\section*{Margin comments on the steady modified layer and the rate ceiling in plasma-assisted polishing}

\paragraph{On the system and the symbols.}
A plasma turns the surface of gallium nitride into a modified layer, treated here as a uniform oxide of thickness $x\ge 0$. A soft abrasive cuts this oxide and, by premise, does not cut the nitride. Plasma and abrasive act together and continuously, and all rates are averages over the surface. The abrasion rate $w>0$ is counted as oxide thickness per unit time. It is constant as long as oxide is present.

\paragraph{On ``the oxide grows as $B/(A+2x)$''.}
The law follows from a balance of oxidant. Let the plasma hold the oxidant concentration just inside the outer surface at $C_0$. Let $D$ be the diffusivity in the oxide, $C_i$ the concentration at the nitride, $k$ the rate constant of the first-order reaction there, and $N$ the amount of oxidant bound in unit volume of oxide. The constants $C_0$, $D$, $k$ and $N$ do not depend on $x$ or on the abrasion. Dissolved oxidant is left out of the balance, so the flux $J$ is the same at every depth and all of it is bound at the nitride:
\begin{equation}
J=\frac{D\,(C_0-C_i)}{x}=k\,C_i .
\label{flux}
\end{equation}
The second equality gives $C_i=C_0/(1+kx/D)$. Each unit of oxide volume takes up $N$, so the growth rate is
\begin{equation}
g(x)=\frac{J}{N}=\frac{kC_0/N}{1+kx/D}=\frac{B}{A+2x},
\qquad A=\frac{2D}{k},\quad B=\frac{2DC_0}{N}.
\label{growth}
\end{equation}
The last form results from multiplying numerator and denominator by $2D/k$. At $x=0$ the growth rate is $B/A=kC_0/N$. This contains no diffusivity: at a bare surface the reaction alone sets the rate.

\paragraph{On ``subtract the abrasion''.}
Growth adds oxide at the nitride, and abrasion takes it away at the outer surface. By \eqref{growth} the growth rate depends on the present thickness and not on how that thickness was reached. For $x>0$ the two rates therefore combine as
\begin{equation}
\frac{dx}{dt}=\frac{B}{A+2x}-w .
\label{balance}
\end{equation}
The integrated growth law $x^2+Ax=B(t+t_0)$, with $t_0$ a constant, solves \eqref{balance} for $w=0$. It cannot be corrected by subtracting $wt$ from $x$, because a thinner layer also grows faster. The subtraction belongs in the differential equation.

\paragraph{On ``a steady layer exists''.}
Setting the right side of \eqref{balance} to zero gives $A+2x=B/w$, hence
\begin{equation}
x_s=\frac12\left(\frac{B}{w}-A\right).
\label{steady}
\end{equation}
This is positive if and only if $w<B/A$. There is one such thickness, because $g$ falls strictly with $x$. The condition can be read at the bare surface: a layer can start there if growth at $x=0$ outruns abrasion, which is $B/A>w$.

\paragraph{On ``small departures relax''.}
Write $x=x_s+u$. To first order in $u$, the rate of change is $g'(x_s)\,u$. Differentiation of \eqref{growth} and the steady condition $A+2x_s=B/w$ give
\begin{equation}
g'(x_s)=-\frac{2B}{(A+2x_s)^2}=-\frac{2w^2}{B}.
\label{slope}
\end{equation}
Hence
\begin{equation}
\frac{du}{dt}=-\frac{u}{\tau},\qquad \tau=\frac{B}{2w^2},
\label{tau}
\end{equation}
and a small departure decays as $e^{-t/\tau}$. The sign is negative because a layer that is too thick grows more slowly than it is abraded, and one that is too thin grows faster.

The same time measures how strongly the thickness responds to the abrasion rate. Differentiating \eqref{steady} at fixed $A$ and $B$ gives
\begin{equation}
\frac{dx_s}{dw}=-\frac{B}{2w^2}=-\tau .
\label{sensitivity}
\end{equation}
A gentler abrasion thus gives a layer that is thicker, slower to settle and more sensitive to a given change of $w$.

\paragraph{On the word ``small''.}
The departure need not be small for the equation to be solved. Since $A+2x=B/w+2u$, equation \eqref{balance} becomes, without approximation,
\begin{equation}
\frac{du}{dt}=\frac{B}{B/w+2u}-w
=-\frac{u}{\tau}\,\frac{1}{1+u/\ell},
\qquad \ell=\frac{B}{2w}=w\tau .
\label{exact}
\end{equation}
So ``small'' means $|u|\ll\ell$. The factor $1+u/\ell$ equals $(A+2x)w/B$ and is positive for every $x\ge0$. Therefore $u$ and $du/dt$ have opposite signs, and every initial thickness moves towards $x_s$ when $w<B/A$.

Separating the variables in \eqref{exact} and integrating from $u_0$ at $t=0$ gives
\begin{equation}
\frac{t}{\tau}=\ln\frac{u_0}{u}-\frac{u-u_0}{\ell}.
\label{time}
\end{equation}
The logarithm is real because $u$ keeps the sign of $u_0$. For a start on bare nitride, $u_0=-x_s$. When the layer has reached the fraction $q$ of its steady thickness, with $0<q<1$, the departure is $u=-(1-q)x_s$. By \eqref{steady}, $x_s/\ell=1-wA/B$, so the time needed is
\begin{equation}
t_q=\tau\left[\ln\frac{1}{1-q}-q\left(1-\frac{wA}{B}\right)\right].
\label{tq}
\end{equation}
The second term in the bracket lowers the time below the exponential estimate $\tau\ln[1/(1-q)]$, because the thin layer grows faster than the linearised law says.

\paragraph{On the case $w\ge B/A$.}
Formula \eqref{steady} then gives no positive thickness, but polishing does not stop. For $w>B/A$ and $x>0$, the inequality $g(x)<B/A$ gives
\begin{equation}
\frac{dx}{dt}<\frac{B}{A}-w<0 .
\label{strip}
\end{equation}
An initial layer $x_0$ is therefore gone before the time $x_0/(w-B/A)$ has passed. After that, the abrasive can remove oxide no faster than it forms, since it does not cut nitride. The thickness stays at zero, and the actual removal rate is $B/A$ instead of $w$.

At equality, $w=B/A$, equation \eqref{balance} reads
\begin{equation}
\frac{dx}{dt}=-\frac{2Bx}{A(A+2x)} .
\label{marginal}
\end{equation}
The right side is negative for $x>0$ and vanishes at $x=0$, so the layer thins towards zero. The steady removal rate for all three cases, in oxide thickness, is
\begin{equation}
w_{\mathrm{act}}=\min\left(w,\frac{B}{A}\right).
\label{actual}
\end{equation}

\paragraph{On ``rate ceiling'': the ceiling of what?}
The polishing result is nitride removed, not oxide removed. Let $\rho$ be the oxide thickness formed from unit thickness of nitride, taken as constant, and let $z$ be the depth of nitride consumed. Then
\begin{equation}
\frac{dz}{dt}=\frac{1}{\rho}\,\frac{B}{A+2x}\le\frac{B}{\rho A}.
\label{ceiling}
\end{equation}
The bound follows from $x\ge0$ and so holds during transients as well as in the steady state. In the steady state growth equals actual removal, and \eqref{actual} gives
\begin{equation}
\left(\frac{dz}{dt}\right)_{\!s}=\frac{1}{\rho}\min\left(w,\frac{B}{A}\right).
\label{nitride}
\end{equation}
Below the ceiling the nitride rate is proportional to $w$, and changes in $B$ or $A$ shift the layer thickness but not this rate. Above the ceiling the roles are exchanged: $w$ drops out, and the rate rises only if $B/(\rho A)=kC_0/(\rho N)$ rises.

\paragraph{On the size of the quantities: one worked case.}
Take a model of gallium nitride under an oxidising plasma with a soft abrasive. The assumed parameters are $A=$ 10 nm, $B=$ 0.5 nm$^2$/s and $\rho=$ 1.3. The abrasion rate is set to $w=$ 0.02 nm/s of oxide.

The existence condition comes first. The largest growth rate is $B/A=$ 0.0500 nm/s, which exceeds $w$, so a steady layer exists. Equations \eqref{steady} and \eqref{tau} give
\begin{itemize}
\item steady thickness $x_s=$ 7.50 nm;
\item relaxation time $\tau=$ 625 s;
\item scale for small departures $\ell=w\tau=$ 12.5 nm.
\end{itemize}
From bare nitride, \eqref{tq} with $q=9/10$ gives $t_q=$ 1102 s, against 1439 s from the exponential estimate.

By \eqref{nitride} the nitride is removed at 0.0154 nm/s, and by \eqref{ceiling} its ceiling is 0.0385 nm/s. The model process thus runs at the fraction $wA/B=$ 0.400 of its ceiling. Raising $w$ increases the steady nitride rate until $w$ reaches $B/A$; any further increase leaves that rate unchanged.

The abrasion rate $w$ is varied in the figure, which shows the steady nitride rate \eqref{nitride} for $B=$ 0.25, 0.5 and 0.75 nm$^2$/s, with $A=$ 10 nm and $\rho=$ 1.3 held fixed. The curves share one rising line, on which $B$ has no influence, and each leaves it at its own $w=B/A$ to stay at its ceiling.

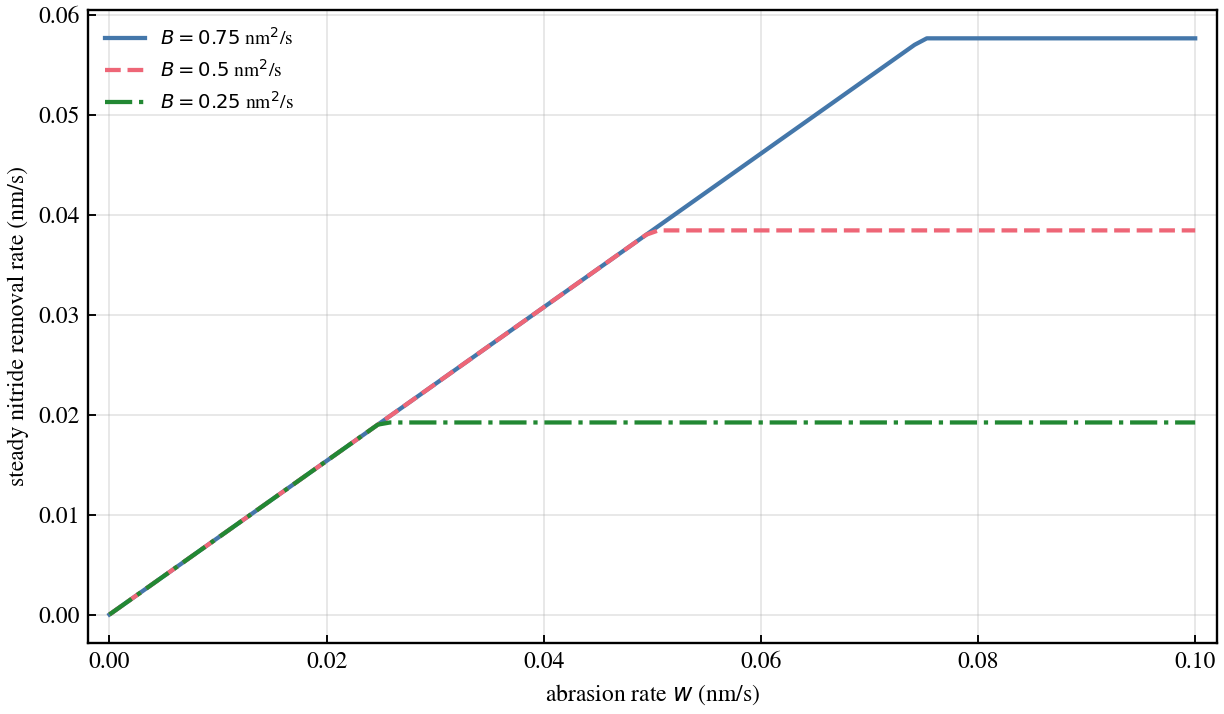

